# Q to B intensity ratio in the Gouterman four-orbital model

## Statement

In the four-orbital model of a square macrocycle, the singlet configurations $(a_{2u}e_g)$ and $(a_{1u}e_g)$ have the energies $E_0+\delta$ and $E_0-\delta$. They interact through a matrix element $V>0$ and have the same transition dipole length $R$ from the ground state. They combine into two doubly degenerate levels, the upper called B and the lower Q, with the vertical excitation energies

$$E_B=E_0+W,\qquad E_Q=E_0-W,\qquad W=\sqrt{V^2+\delta^2}. \tag{1}$$

Define the mixing angle $\nu$ by

$$\tan 2\nu=\frac{\delta}{V},\qquad -\frac{\pi}{4}<\nu<\frac{\pi}{4}. \tag{2}$$

The dipole strengths, taken as squared transition dipole lengths for one in-plane polarisation, are

$$\mu_B^2=2R^2\cos^2\nu=R^2\left(1+\frac VW\right),\qquad \mu_Q^2=2R^2\sin^2\nu=R^2\left(1-\frac VW\right). \tag{3}$$

Their sum is $2R^2$, and their ratio is

$$r=\frac{\mu_Q^2}{\mu_B^2}=\tan^2\nu=\frac{W-V}{W+V}. \tag{4}$$

The ratio rises from 0 towards 1 as $|\delta|/V$ grows, with the limiting forms

$$r\simeq\frac{\delta^2}{4V^2}\quad(|\delta|\ll V),\qquad r\simeq1-\frac{2V}{|\delta|}+\frac{2V^2}{\delta^2}\quad(|\delta|\gg V). \tag{5}$$

If both configurations displace a harmonic vibration equally, with Huang–Rhys factor $S$, then $r$ is both the ratio of the origin lines, Q(0,0) to B(0,0), and the ratio of the complete bands. The ratio of the Q(0,0) line to the complete B band is $e^{-S}\tan^2\nu$, which is $\tan^2\nu$ for an undisplaced vibration.

## Premises and conventions

**P1. Orbitals and states.** The ring lies in the $xy$ plane and has $D_{4h}$ symmetry, with $xz$ and $yz$ as mirror planes. Its ground state $|G\rangle$ is a closed-shell singlet and is the zero of energy. Four real orbitals take part. The filled orbitals $a_{1u}$ and $a_{2u}$ transform as $xyz(x^2-y^2)$ and $z$, and the empty $e_g$ pair, $e_{xz}$ and $e_{yz}$, as $xz$ and $yz$. The excited states are superpositions of the four orthonormal singlet configurations made by promoting one electron from a filled to an empty orbital.

**P2. Hamiltonian.** The electronic Hamiltonian $H$ is real, symmetric and independent of time. Its diagonal elements $E_0\pm\delta$ are energies of whole configurations, electron repulsion included. A positive $\delta$ places $(a_{1u}e_g)$ lower. We take $V>0$ and $E_0>W$, so that both excitation energies are positive.

**P3. Dipoles.** Light is absorbed by electric-dipole transitions, in first order in the field. The operators $X$ and $Y$ are the sums of the electron coordinates along $x$ and $y$. The dipole length of an $x$-polarised state $|k\rangle$ is $\mu_k=\langle k|X|G\rangle$, and its transition dipole moment has the magnitude $e|\mu_k|$. Both configurations have the dipole length $R>0$. This choice fixes their relative sign, and with it the meaning of the sign of $V$.

**P4. Vibration.** One totally symmetric harmonic mode has the frequency $\omega$ and the lowering operator $b$. With the zero-point energy removed, its Hamiltonian is $\hbar\omega\,b^\dagger b$ in the ground state and

$$H_v=\hbar\omega\left[b^\dagger b+\sqrt S\,(b+b^\dagger)\right] \tag{6}$$

in each of the excited configurations. The quantities $\delta$, $V$ and $R$ do not depend on the vibrational coordinate. Absorption starts from the vibrational ground state $|0\rangle$.

### Reduction to two configurations

Under the reflection $x\to-x$ the orbitals $a_{1u}$ and $e_{xz}$ are odd, while $a_{2u}$ and $e_{yz}$ are even. The configurations

$$|1\rangle={}^1(a_{2u}\to e_{xz}),\qquad |2\rangle={}^1(a_{1u}\to e_{yz})$$

are therefore odd, and the remaining two, ${}^1(a_{2u}\to e_{yz})$ and ${}^1(a_{1u}\to e_{xz})$, are even. The Hamiltonian commutes with the reflection and does not connect the two pairs. Since $X$ is odd and $Y$ is even, $X$ connects the ground state to the first pair and not to the second, and $Y$ does not connect it to the first.

A rotation by a quarter turn about $z$ carries $X$ into $Y$ and the first pair into the second, up to signs that can be absorbed in the configurations. The two pairs thus have the same energies and dipole strengths, and each level is doubly degenerate. Adding the two polarisations doubles both strengths and leaves their ratio unchanged. It is enough to treat the first pair, for which

$$H=\begin{pmatrix}E_0+\delta&V\\V&E_0-\delta\end{pmatrix},\qquad \langle1|X|G\rangle=\langle2|X|G\rangle=R. \tag{7}$$

Both derivations start from Eqs. (6) and (7).

## First derivation: rotation to the stationary states

This route constructs the eigenvectors and projects the dipole operator on them.

### Bright and dark combinations

Form the orthonormal combinations

$$|B^0\rangle=\frac{|1\rangle+|2\rangle}{\sqrt2},\qquad |Q^0\rangle=\frac{|1\rangle-|2\rangle}{\sqrt2}.$$

The two dipole lengths add in the first and cancel in the second:

$$\langle B^0|X|G\rangle=\sqrt2\,R,\qquad \langle Q^0|X|G\rangle=0.$$

The diagonal elements of $H$ in this basis are $\tfrac12(H_{11}+H_{22})\pm H_{12}$, and the off-diagonal element is $\tfrac12(H_{11}-H_{22})$. In the order $B^0$, $Q^0$ the matrix is

$$H'=\begin{pmatrix}E_0+V&\delta\\\delta&E_0-V\end{pmatrix}. \tag{8}$$

The interaction $V$ now separates a bright state from a dark one, and $\delta$ mixes them. At $\delta=0$ the lower state is $|Q^0\rangle$ and has no dipole strength.

### The rotation

Write the eigenvectors as

$$|B\rangle=\cos\nu\,|B^0\rangle+\sin\nu\,|Q^0\rangle,\qquad |Q\rangle=-\sin\nu\,|B^0\rangle+\cos\nu\,|Q^0\rangle, \tag{9}$$

which are orthonormal for any $\nu$. Their coupling follows from Eq. (8):

$$\langle B|H|Q\rangle=-2V\sin\nu\cos\nu+\delta(\cos^2\nu-\sin^2\nu)=\delta\cos2\nu-V\sin2\nu.$$

It vanishes when $\tan2\nu=\delta/V$. On the branch chosen in Eq. (2) the cosine of $2\nu$ is positive, so

$$\cos2\nu=\frac VW,\qquad \sin2\nu=\frac\delta W. \tag{10}$$

The diagonal elements are then

$$\langle B|H|B\rangle=E_0+V\cos2\nu+\delta\sin2\nu=E_0+W,$$

$$\langle Q|H|Q\rangle=E_0-V\cos2\nu-\delta\sin2\nu=E_0-W,$$

which proves Eq. (1).

### Dipole lengths and composition

Each eigenvector takes its dipole length from its $|B^0\rangle$ component. Equation (9) gives

$$\mu_B=\sqrt2\,R\cos\nu,\qquad \mu_Q=-\sqrt2\,R\sin\nu. \tag{11}$$

Squaring, and using $2\cos^2\nu=1+\cos2\nu$ and $2\sin^2\nu=1-\cos2\nu$ with Eq. (10), gives both forms of Eq. (3). Their quotient is Eq. (4).

The coefficient of $|2\rangle$ in $|Q\rangle$ is $-(\cos\nu+\sin\nu)/\sqrt2$, and that of $|1\rangle$ is $(\cos\nu-\sin\nu)/\sqrt2$. Their squares are $\tfrac12(1\pm\sin2\nu)$. For either sign of $\delta$, the weight in the Q state of the configuration of lower energy is therefore

$$p=\frac12\left(1+\frac{|\delta|}{W}\right). \tag{12}$$

### Vibrational lines

By P4 the excited-state Hamiltonian is the sum $H+H_v$ of an electronic and a vibrational part, so its eigenstates are products. With the shifted operator $\tilde b=b+\sqrt S$, Eq. (6) becomes $H_v=\hbar\omega(\tilde b^\dagger\tilde b-S)$. Its eigenstates $|\tilde n\rangle$ have the energies $(n-S)\hbar\omega$, with $n=0,1,2,\dots$

The initial state obeys $b|0\rangle=0$, that is, $\tilde b|0\rangle=\sqrt S\,|0\rangle$. Projecting this on $|\tilde n\rangle$ gives a recursion for the overlaps $O_n=\langle\tilde n|0\rangle$:

$$\sqrt{n+1}\,O_{n+1}=\sqrt S\,O_n.$$

Hence $O_n^2=O_0^2S^n/n!$, and the normalisation $\sum_nO_n^2=1$ fixes $O_0^2=e^{-S}$. The line $(0,n)$ of band $K$, where $K$ is Q or B, has the energy and strength

$$E_{K,n}=E_K+(n-S)\hbar\omega,\qquad \mu_{K,n}^2=\mu_K^2\,e^{-S}\frac{S^n}{n!}. \tag{13}$$

The strengths of a band add up to $\mu_K^2$, and the factor $e^{-S}$ is common to the two origin lines. This proves the three vibronic ratios of the statement.

## Second derivation: the dipole autocorrelation function

This route follows in time the state that the dipole operator prepares. It constructs no eigenvector.

### Spectrum and time evolution

Within the pair of configurations, $X$ acting on the ground state produces the unnormalised state

$$|d\rangle=R\,(|1\rangle+|2\rangle).$$

Define its autocorrelation function $C(t)$. By the spectral theorem for a Hermitian, time-independent $H$,

$$C(t)=\langle d|e^{-iHt/\hbar}|d\rangle=\sum_k\mu_k^2\,e^{-iE_kt/\hbar}. \tag{14}$$

Exponentials of different frequencies are linearly independent. Once $C(t)$ is known, its frequencies give the excitation energies and its coefficients give the dipole strengths.

### Equations of motion

Write the evolving state as $e^{-iE_0t/\hbar}\,[c_1(t)|1\rangle+c_2(t)|2\rangle]$. The Schrödinger equation with Eq. (7) reads

$$i\hbar\,\dot c_1=\delta\,c_1+Vc_2,\qquad i\hbar\,\dot c_2=Vc_1-\delta\,c_2, \tag{15}$$

with $c_1(0)=c_2(0)=R$. Apply $i\hbar\,d/dt$ to the first equation and substitute both equations on the right:

$$-\hbar^2\ddot c_1=\delta(\delta c_1+Vc_2)+V(Vc_1-\delta c_2)=(V^2+\delta^2)\,c_1.$$

The terms in $c_2$ cancel. The second equation gives in the same way

$$-\hbar^2\ddot c_2=V(\delta c_1+Vc_2)-\delta(Vc_1-\delta c_2)=(V^2+\delta^2)\,c_2.$$

Both amplitudes thus oscillate at the angular frequency $W/\hbar$. Their initial slopes follow from Eq. (15) as $i\hbar\dot c_1(0)=R(V+\delta)$ and $i\hbar\dot c_2(0)=R(V-\delta)$. With $\theta=Wt/\hbar$ the solutions are

$$c_1=R\left[\cos\theta-i\,\frac{V+\delta}{W}\sin\theta\right],\qquad c_2=R\left[\cos\theta-i\,\frac{V-\delta}{W}\sin\theta\right]. \tag{16}$$

### Reading off the spectrum

The overlap with $|d\rangle$ is $R(c_1+c_2)$ times the common phase factor. The terms linear in $\delta$ cancel in the sum:

$$C(t)=2R^2e^{-iE_0t/\hbar}\left[\cos\theta-i\,\frac VW\sin\theta\right]. \tag{17}$$

Inserting $\cos\theta=\tfrac12(e^{-i\theta}+e^{i\theta})$ and $-i\sin\theta=\tfrac12(e^{-i\theta}-e^{i\theta})$ gives

$$C(t)=R^2\left(1+\frac VW\right)e^{-i(E_0+W)t/\hbar}+R^2\left(1-\frac VW\right)e^{-i(E_0-W)t/\hbar}. \tag{18}$$

Comparison with Eq. (14) shows two lines, at $E_0+W$ and $E_0-W$, with the strengths $R^2(1+V/W)$ and $R^2(1-V/W)$. The angle defined in Eq. (2) has $\cos2\nu=V/W$, so these strengths equal $2R^2\cos^2\nu$ and $2R^2\sin^2\nu$. Equations (1), (3) and (4) follow.

The probability that the system is still in the prepared state is, from Eq. (17),

$$\left|\frac{C(t)}{C(0)}\right|^2=1-\frac{\delta^2}{W^2}\sin^2\frac{Wt}{\hbar}.$$

It beats with the period $\pi\hbar/W$ and has the minimum $V^2/W^2=[(1-r)/(1+r)]^2$. The depth of the beat therefore determines the intensity ratio.

### Vibrational lines

The operators $H$ and $H_v$ commute, so the vibronic correlation function is the product $C(t)\,a(t)$, with $a(t)=\langle0|e^{-iH_vt/\hbar}|0\rangle$. Try the form $a(t)\,e^{\zeta(t)b^\dagger}|0\rangle$ for the evolving vibrational state, with $a(0)=1$ and $\zeta(0)=0$. On this state $b$ acts as multiplication by $\zeta$. Equating the terms with and without $b^\dagger$ in the Schrödinger equation gives

$$i\dot\zeta=\omega(\zeta+\sqrt S),\qquad i\,\frac{\dot a}{a}=\omega\sqrt S\,\zeta.$$

The first equation has the solution $\zeta=\sqrt S\,(e^{-i\omega t}-1)$. Integrating the second and expanding the result in powers of $e^{-i\omega t}$ gives

$$a(t)=\exp\left[S(e^{-i\omega t}-1)+iS\omega t\right]=\sum_{n=0}^\infty e^{-S}\frac{S^n}{n!}\,e^{-i(n-S)\omega t}. \tag{19}$$

The product of Eqs. (18) and (19) is a sum of exponentials with the energies and strengths of Eq. (13). This completes the second proof.

## What each route assumes

Both routes rest on P1 to P4, and these premises are the range of validity of the result. The routes use them at different steps.

| Premise | Rotation | Autocorrelation |
|---|---|---|
| Two configurations per polarisation | One angle diagonalises $H$ | Equations (15) close on $c_1$ and $c_2$ |
| Real symmetric, constant $H$ | The eigenvectors can be chosen real | Equation (14) holds |
| $V>0$ | The bright combination is the upper one | The higher frequency has the larger coefficient |
| Equal dipole lengths | $Q^0$ is dark | $c_1(0)=c_2(0)$ |
| Common displacement | The eigenstates are products | The correlation function factorises |

### The rotation

The first route needs a complete set of eigenvectors and a choice of branch for $\nu$, which attaches the labels B and Q to them. In return it gives the signed amplitudes of Eq. (11) and the composition of Eq. (12).

The angle $\nu$ is fixed by $H$ before the dipoles enter, so the equality of the dipole lengths can be dropped without repeating the diagonalisation. Let the configurations have the positive lengths $R_1$ and $R_2$. Then $|B^0\rangle$ and $|Q^0\rangle$ have the lengths $(R_1\pm R_2)/\sqrt2$, which can be written as $\sqrt D\cos\eta$ and $\sqrt D\sin\eta$ with $D=R_1^2+R_2^2$. Equation (9) gives $\mu_B=\sqrt D\cos(\nu-\eta)$ and $\mu_Q=-\sqrt D\sin(\nu-\eta)$, so that

$$r=\tan^2(\nu-\eta),\qquad \tan\eta=\frac{R_1-R_2}{R_1+R_2}. \tag{20}$$

The Q band now vanishes at $\nu=\eta$, and for $\delta/V\to+\infty$ the ratio tends to $R_2^2/R_1^2$. Both the zero at $\delta=0$ and the bound $r<1$ thus depend on the equal lengths of P3.

### The autocorrelation function

The second route needs the initial state and its unitary evolution. It also needs distinct frequencies for the coefficients to be read separately, and $V>0$ ensures this for the two electronic lines. It involves no choice of branch, since $\nu$ enters at the end as an abbreviation. Equation (17) is even in $\delta$, so the spectrum does not tell which configuration lies lower.

Part of this route holds without the closure of Eqs. (15). Differentiating Eq. (14) $m$ times at $t=0$ gives the moments $\sum_k\mu_k^2E_k^m=\langle d|H^m|d\rangle$ in a space of any dimension. Add further orthonormal configurations $|j\rangle$ that have no dipole length and couple to the bright combination through $g_j=\langle j|H|B^0\rangle$. Then $|d\rangle=\sqrt2R\,|B^0\rangle$ is unchanged, and

$$H|B^0\rangle=(E_0+V)|B^0\rangle+\delta\,|Q^0\rangle+\sum_jg_j|j\rangle.$$

The total strength, the centroid $\bar E$ and the variance $\sigma^2$ of the electronic spectrum are

$$\sum_k\mu_k^2=2R^2,\qquad \bar E=E_0+V,\qquad \sigma^2=\delta^2+\sum_j|g_j|^2. \tag{21}$$

The total strength and the centroid survive the added configurations. In the four-orbital model itself the sum over $j$ is absent, and the standard deviation of the electronic spectrum is $|\delta|$.

## Limits and consequences

Return to P1 to P4 and put $u=|\delta|/V$. As $u$ grows from zero, $|\nu|=\tfrac12\arctan u$ rises monotonically from 0 towards $\pi/4$, and $r$ rises from 0 towards 1.

### Small δ

The double-angle formula $\tan2\nu=2\tan\nu/(1-\tan^2\nu)$, squared, gives

$$\frac{\delta^2}{4V^2}=\frac{r}{(1-r)^2}. \tag{22}$$

For $r\ll1$ this is the first form of Eq. (5). At any nonzero $u$ that form overestimates $r$ by the factor $(1-r)^{-2}$. Its relative excess stays below a chosen value $\varepsilon$ as long as $r<1-(1+\varepsilon)^{-1/2}$. For $\varepsilon$ = 0.1 this means $r$ < 0.0465, or $u$ < 0.453. For $u>2$ the small-$\delta$ form exceeds 1 and lies outside the range of $r$.

### Large δ

Multiplying the numerator and denominator of Eq. (4) by $W-V$ gives $r=(W-V)^2/\delta^2$, or

$$r=1+\frac{2}{u^2}-\frac2u\sqrt{1+\frac1{u^2}}.$$

The square root lies between 1 and $1+1/(2u^2)$. Therefore

$$1-\frac2u+\frac2{u^2}-\frac1{u^3}<r<1-\frac2u+\frac2{u^2}, \tag{23}$$

which proves the second form of Eq. (5) and bounds its error by $1/u^3$.

The parameter $u$, which alone fixes $r$, runs from 0.2 to 10 in the plot, where Eq. (4) and its two limiting forms are drawn on logarithmic axes. The exact ratio first rises as $u^2/4$, which exceeds it by the fraction $\varepsilon$ = 0.1 at the marked value $u$ = 0.453, and then bends over to join the large-$\delta$ form on its way towards 1. Both forms lie above the exact curve throughout, and neither is accurate between $u=1$ and $u=2$.

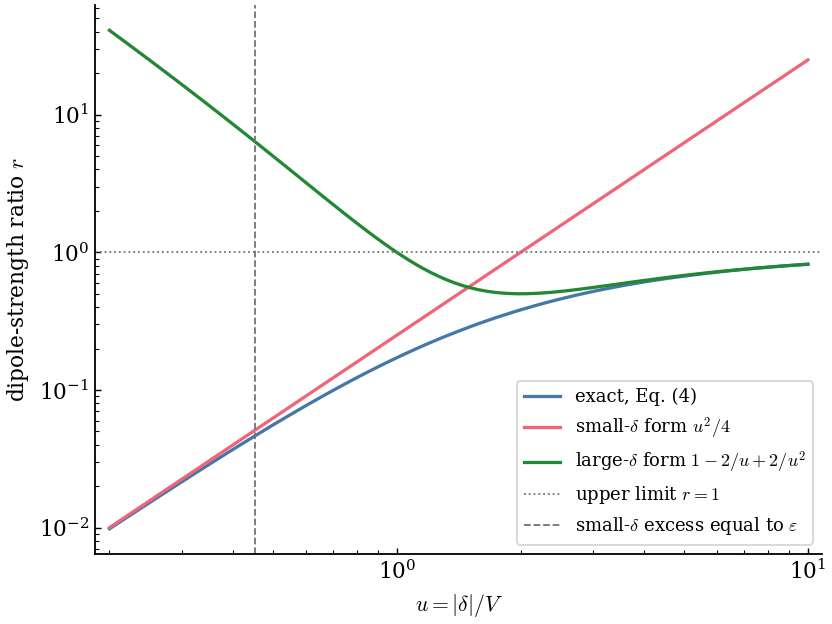

In the same limit Eq. (12) gives $1-p\simeq1/(4u^2)$. The admixture of the second configuration is thus of second order in $1/u$, while the departure of $r$ from 1 is of first order. The two configurations enter $|Q\rangle$ with the amplitudes $\sqrt p$ and $\sqrt{1-p}$ and with opposite signs, so that

$$\mu_Q^2=R^2\left(\sqrt p-\sqrt{1-p}\right)^2=R^2\left[1-2\sqrt{p(1-p)}\right].$$

The first-order change comes from the cross term, for which $2\sqrt{p(1-p)}=V/W$.

The table compares Eq. (4) with its two limiting forms for $\delta>0$.

| $u$ | $\nu$ (degrees) | $r$ | $u^2/4$ | $1-2/u+2/u^2$ |
|---|---|---|---|---|
| 0.2 | 5.65 | 0.00980 | 0.0100 | 41 |
| 1 | 22.5 | 0.172 | 0.250 | 1 |
| 3 | 35.8 | 0.519 | 2.25 | 0.556 |
| 10 | 42.1 | 0.819 | 25 | 0.820 |

### Parameters from the spectrum

Equation (4) gives $V/W=(1-r)/(1+r)$, and the splitting is $\Delta=E_B-E_Q=2W$. With $\delta^2=W^2-V^2$ it follows that

$$V=\frac\Delta2\,\frac{1-r}{1+r},\qquad |\delta|=\Delta\,\frac{\sqrt r}{1+r}. \tag{24}$$

The splitting and the ratio therefore determine $V$ and $|\delta|$.

### Oscillator strengths

The orientation-averaged oscillator strength of a transition of energy $E$ and dipole length $\mu$ is $2m_eE\mu^2/(3\hbar^2)$, where $m_e$ is the electron mass. The distribution in Eq. (13) has the mean $n=S$, so the mean energy of each band is $E_K$. Summing over the vibrational lines and the two polarisations gives

$$f_K=\frac{4m_e}{3\hbar^2}E_K\,\mu_K^2,\qquad \frac{f_Q}{f_B}=\frac{E_0-W}{E_0+W}\tan^2\nu. \tag{25}$$

The oscillator-strength ratio is smaller than the dipole-strength ratio by the factor $E_Q/E_B$. By Eq. (21), the sum $f_Q+f_B=8m_eR^2(E_0+V)/(3\hbar^2)$ does not depend on $\delta$.

## A model of copper phthalocyanine at large δ

Represent the ring of copper phthalocyanine by a system that obeys P1 to P4, in which the metal centre contributes no orbital and no spin. Its assumed parameters are $E_0$ = 2.8 eV, $\delta$ = 0.8 eV, $V$ = 0.2 eV, $R$ = 0.2 nm, $\hbar\omega$ = 0.15 eV and $S$ = 0.2. The results below belong to this model and are not data on the compound.

These parameters give $u$ = 4, $W$ = 0.825 eV and $\nu$ = 38.0 degrees. Equations (1), (3), (13) and (25) give the two bands.

| Quantity | Q | B |
|---|---|---|
| Vertical energy (eV) | 1.98 | 3.62 |
| Energy of the (0,0) line (eV) | 1.95 | 3.59 |
| Band strength per polarisation (nm²) | 0.0303 | 0.0497 |
| (0,0) strength per polarisation (nm²) | 0.0248 | 0.0407 |
| Oscillator strength of the band | 1.05 | 3.15 |

The dipole-strength ratio is $r$ = 0.610. The large-$\delta$ form gives 0.625, which is too high by 0.0154, within the bound $1/u^3$ = 0.0156 of Eq. (23). The small-$\delta$ form gives 4, above the upper limit of $r$. The Q(0,0) line has 0.499 times the dipole strength of the complete B band, and the oscillator-strength ratio is 0.332.

The Q state consists of the $(a_{1u}e_g)$ configuration with the weight $p$ = 0.985. The remaining weight of 0.0149 is enough, through the cross term, to lower $\mu_Q^2$ by 24.3 percent from the value $R^2$ of a pure configuration, and to raise $\mu_B^2$ by the same amount. If P3 is relaxed to an assumed $R_2/R_1$ = 1.1, Eq. (20) gives $\eta$ = −2.73 degrees and raises the dipole-strength ratio of the model to 0.740.